Dear colleague,

Take your selectorless Ge2Sb2Te5 array as a model of ohmic cells with $N=$ 16 rows and as many columns. Wires have no resistance, the read voltage lies between the selected row and the selected column, and all other lines float. Every unselected cell has the low resistance $R_L=$ 20 kΩ. The high resistance is assumed to be $R_H=$ 2000 kΩ, so $\rho=R_H/R_L=$ 100.

**The result**

By symmetry all unselected columns share one potential, and so do all unselected rows. The sneak current therefore crosses three groups in series: $N-1$ cells on the selected row, $(N-1)^2$ middle cells, and $N-1$ cells on the selected column. Hence

$$R_{\text{sneak}}=\frac{R_L}{N-1}+\frac{R_L}{(N-1)^2}+\frac{R_L}{N-1}=R_L\,\frac{2N-1}{(N-1)^2}.$$

This shunts the selected cell. Let $I_L$ and $I_H$ be the read currents with that cell low and high, the other cells being the same in both reads. The read contrast is

$$C=\frac{I_L-I_H}{I_L}=\frac{1-R_L/R_H}{1+R_L/R_{\text{sneak}}}.$$

By Rayleigh's monotonicity law, raising any unselected cell from $R_L$ towards $R_H$ cannot lower $R_{\text{sneak}}$. The all-low background thus gives the smallest $C$.

**The question**

How do $R_{\text{sneak}}$ and $C$ respond if you make one change at a time?

- (a) Double $N$.
- (b) Double $R_L$, with $R_H$ fixed.
- (c) Put all 225 middle cells in the high state.
- (d) Put the 15 unselected cells of the selected row in the high state.

**First by reasoning**

(a) Each outer group grows from $N-1$ to $2N-1$ parallel cells, which is more than double. The middle group grows by the square of that factor. $R_{\text{sneak}}$ falls to less than half, and $C$ falls with it.

(b) All three terms double, so $R_{\text{sneak}}$ doubles. The selected cell's low resistance doubles too, which leaves $R_L/R_{\text{sneak}}$ unchanged. The numerator of $C$ shrinks, so $C$ falls by the fraction $1/(\rho-1)$.

(c, d) Both changes keep the symmetry. If a group holds a share $s$ of the series resistance, multiplying its cells by $\rho$ multiplies $R_{\text{sneak}}$ by $1+(\rho-1)s$. The middle group has $s=1/(2N-1)$, and the factor lies between 4 and 5. The row group has $s=(N-1)/(2N-1)$, just under one half, and the factor lies just below $(\rho+1)/2$. In both cases $C$ rises, more strongly in (d).

**Then by calculation**

| Case | $R_{\text{sneak}}$ (kΩ) | Factor in $R_{\text{sneak}}$ | $C$ |
|---|---|---|---|
| Start | 2.76 | 1 | 0.120 |
| (a) | 1.31 | 0.476 | 0.0609 |
| (b) | 5.51 | 2 | 0.119 |
| (c) | 11.6 | 4.19 | 0.363 |
| (d) | 135 | 48.9 | 0.862 |

Case (b) shows that a larger sneak resistance does not by itself improve the read: $C$ depends on its ratio to $R_L$. Cases (c) and (d) show that position outweighs number. The few cells on the selected row block the sneak current more than the whole middle group does, because fewer parallel cells carry the same total current.

The curves for (c) and (d) start together at $N=2$, where each group is a single cell, and then separate, with (d) staying on top. Plotted is the read contrast $C$ against $N$ for these two cases and for the all-low background, with $R_L=$ 20 kΩ and $R_H=$ 2000 kΩ held fixed. All three curves fall as the array grows, and the curve for (c) approaches the all-low one.

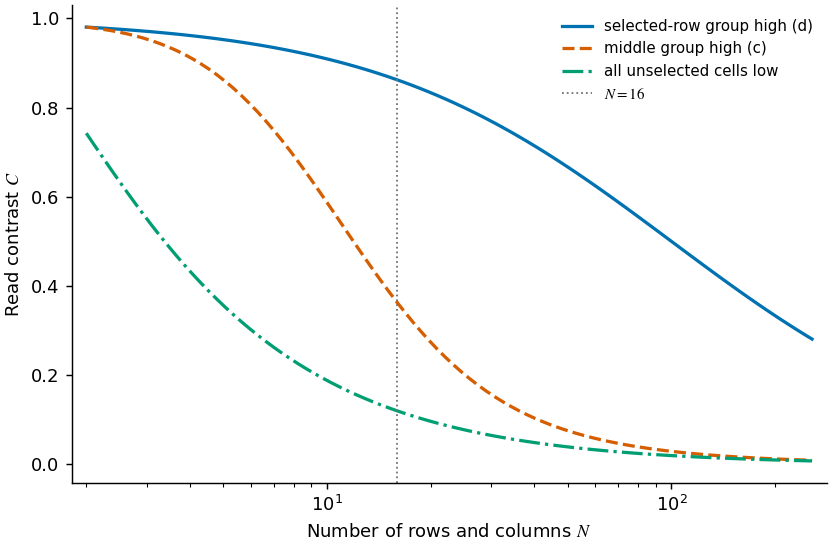

